Development delay from a surface-inhibited layer

A surface skin that dissolves slowly makes a resist film clear later than its bulk rate would suggest. The model here is a film of novolac and diazonaphthoquinone (DNQ). Base treatment before development has azo-coupled part of the DNQ to the novolac near the surface, and the coupled material is taken to dissolve more slowly. The task is to find how much time this skin adds.

1. Model and result

Depth z is measured downward from the original film surface, and the film ends at z = L. Development starts at t = 0, with the skin already formed. The local dissolution rate is

R(z) = Rb [1 − (1 − r) exp(−z/d)],  0 < r ≤ 1.  (1)

Here Rb is the bulk rate and d is the decay length of the inhibition. Setting z = 0 gives R(0) = r Rb, so r is the ratio of surface rate to bulk rate. The value r = 1 means no skin.

Let T be the time to clear the film. The delay τ is defined as the extra time compared with a film that dissolves at Rb throughout: τ = T − L/Rb. With ln the natural logarithm, the result to be derived is

T = L/Rb + (d/Rb) ln{[1 − (1 − r) exp(−L/d)]/r}.  (2)

For L much larger than d, the delay approaches

τ∞ = (d/Rb) ln(1/r).  (3)

Two abbreviations shorten the algebra: a = 1 − r, the fractional loss of rate at the surface, and q = exp(−L/d). They satisfy 0 ≤ a < 1 and 0 < q < 1.

2. First derivation: follow the front in time

Let z(t) be the depth of the dissolution front, with z(0) = 0. The front moves at the local rate:

dz/dt = Rb [1 − a exp(−z/d)].

This equation is nonlinear in z, but a change of variable makes it linear. Define y = exp(z/d). The chain rule gives

dy/dt = (y/d) dz/dt = (Rb/d) y (1 − a/y) = (Rb/d)(y − a).

The difference w = y − a therefore obeys dw/dt = (Rb/d) w. At the start y = 1, so w(0) = 1 − a = r. The solution is w = r exp(Rb t/d), and hence

y(t) = a + r exp(Rb t/d),
z(t) = d ln[a + r exp(Rb t/d)].  (4)

Because r > 0, y rises steadily and without bound, so the front reaches the bottom of the film at one definite time T. There y = exp(L/d), which means

r exp(Rb T/d) = exp(L/d) − a.

Taking the logarithm and multiplying by d/Rb gives

T = (d/Rb) ln{[exp(L/d) − a]/r}.

Now factor exp(L/d) out of the bracket. Its logarithm is L/d, which contributes L/Rb to the time:

T = L/Rb + (d/Rb) ln{[1 − a exp(−L/d)]/r}.

This is equation (2). When L/d grows at fixed r, the exponential tends to zero and the delay tends to equation (3).

The trajectory also shows when the delay builds up. The rate at the moving front is Rb(1 − a/y), which equals half of Rb when y = 2a. For r < 1/2 and L > z½, equation (4) places this event at

t½ = (d/Rb) ln[(1 − r)/r],  z½ = d ln[2(1 − r)].  (5)

Since 2(1 − r) is less than 2, the depth z½ is less than d ln 2, however small r is. The time t½, in contrast, grows without bound as r tends to zero. A strong skin thus holds the front at shallow depth before releasing it.

3. Second derivation: add up the lost time by depth

This route does not solve for the trajectory. A slice of thickness dz takes the time dz/R(z) to dissolve. In a film without a skin it would take dz/Rb. The delay is the sum of the differences:

τ = ∫ from 0 to L of [1/R(z) − 1/Rb] dz.

Write x = a exp(−z/d), so that R = Rb(1 − x). Throughout the film 0 ≤ x ≤ a < 1, and the geometric series can be used:

1/(1 − x) − 1 = x + x² + x³ + …

The lost time per unit depth is therefore

1/R(z) − 1/Rb = (1/Rb) Σ aⁿ exp(−nz/d),  n = 1, 2, 3, …

Each term of the sum is at most aⁿ, and the sum of aⁿ converges. By the Weierstrass M-test the series converges uniformly over the film, so it may be integrated term by term. The integral of one exponential is

∫ from 0 to L of exp(−nz/d) dz = (d/n)(1 − qⁿ).

The delay becomes

τ = (d/Rb) Σ (aⁿ/n)(1 − qⁿ).  (6)

The logarithmic series states that Σ xⁿ/n = −ln(1 − x) for 0 ≤ x < 1. Applying it with x = a and then with x = aq gives

τ = (d/Rb)[−ln(1 − a) + ln(1 − aq)]
  = (d/Rb) ln[(1 − aq)/r].

The last step uses 1 − a = r. Adding L/Rb recovers equation (2).

Equation (6) also says how thick the film must be for equation (3) to apply. For n ≥ 1, qⁿ lies between 0 and q. Each factor 1 − qⁿ therefore lies between 1 − q and 1, and so

[1 − exp(−L/d)] τ∞ ≤ τ ≤ τ∞.  (7)

The fractional error of the thick-film formula, measured against τ∞ for r < 1, is thus at most exp(−L/d). This bound does not contain r: a stronger skin does not require a thicker film for the same fractional accuracy.

4. What each route assumes

Both routes share these premises:

• The front is flat and moves along z, so one depth describes it.
• Removal begins at t = 0, and the local rate is the speed of the front.
• The skin is complete at t = 0. Further coupling during development does not change the profile.
• The bulk rate Rb does not vary with depth, and the inhibition follows the exponential in equation (1).
• The surface rate is not zero. At r = 0 the first route gives y = 1 at all times, so the front does not move. In the second route a = 1, the integrand near the surface grows as d/(Rb z), and the integral diverges. Both routes then give an infinite clearing time.

The first route relies on the exponential shape to obtain a linear equation. In return it yields the full trajectory. It also extends to a developer whose strength changes with time, provided that all depths are affected by the same factor. With a bulk rate Rb(t), the equation for w is still linear, and the product Rb t in equation (4) is replaced by the integral of Rb(t) from 0 to t.

The second route relies on a rate that depends on depth but not on time, because it assigns a fixed dissolution time to each slice. An inhibited fraction that stays below some bound smaller than 1 is sufficient for the series to be integrated term by term. The exponential shape does not enter until the term integrals are evaluated. For another integrable profile R = Rb[1 − f(z)], with 0 ≤ f ≤ a < 1, the same steps give

τ = (1/Rb) Σ ∫ from 0 to L of f(z)ⁿ dz.

5. A worked model film

Take a film of thickness L = 1000 nm. The assumed model parameters are d = 50 nm, Rb = 20 nm/s and r = 0.02. The times below belong to this model.

Without a skin the film clears in 50 s. Equation (2) gives T = 59.8 s, so the delay is 9.78 s. The thick-film formula gives 9.78 s. According to equation (5), the front reaches half the bulk rate at 9.73 s, when it is 33.6 nm deep.

A second film has the same skin but a thickness of 100 nm. Its bulk contribution is 5 s and its delay is 9.42 s, so the skin costs more time than the bulk. The delay falls short of τ∞ by 3.64%, within the bound of 13.5% from equation (7).

The plot below shows the front depth from equation (4) for the model skin with r = 0.02, next to a film without a skin, both for d = 50 nm and Rb = 20 nm/s. The skin holds the front at shallow depth at first, and after t½ the curve steepens towards the slope of the bulk line. At the bottom of the thinner film, the horizontal gap between the two curves is its delay of 9.42 s.

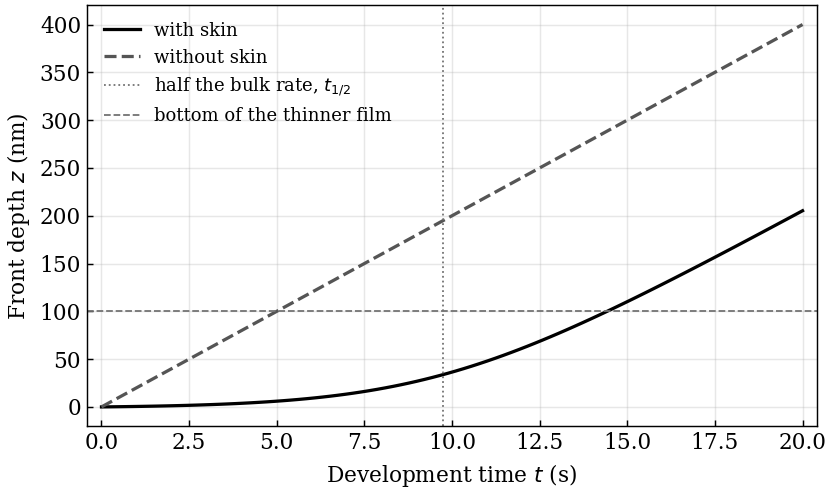

6. Two shortcuts that give the wrong delay

The first shortcut divides the thickness by the depth-averaged rate. That average is

Rav = Rb[1 − a(d/L)(1 − q)].

For the 1000 nm film, L/Rav exceeds the bulk time by 2.58 s, compared with the correct delay of 9.78 s. The Cauchy–Schwarz inequality fixes the direction of the error: the integral of R times the integral of 1/R is at least L², so L/Rav cannot exceed T. Times add through 1/R, and the slow slices carry more weight there than in an average of R.

The second shortcut replaces the skin by a uniform slab of thickness d that dissolves at the surface rate r Rb. In a film thicker than d, its delay is

τslab = (d/Rb)(1/r − 1).

For the same parameters this is 122 s. Since ln x ≤ x − 1 for positive x, putting x = 1/r shows that τslab is at least τ∞. The slab keeps the front at its lowest rate over the full depth d, whereas in the graded skin the rate rises as soon as the front moves.

7. Using the result

In the thick-film limit, equation (3) separates the roles of the parameters. Doubling d doubles the delay. Halving r adds (d/Rb) ln 2, which is 1.73 s for the model film. Doubling Rb at fixed d and r halves both the bulk time and the delay.

Clearing times for several thick films with the same skin lie on the line T = L/Rb + τ∞. The slope gives 1/Rb, and the intercept at L = 0 gives τ∞. Dividing the intercept by the slope gives the length d ln(1/r). This length does not determine d and r separately: halving d while replacing r by r² leaves it unchanged. An independent value of either one then gives the other and completes the description of the skin.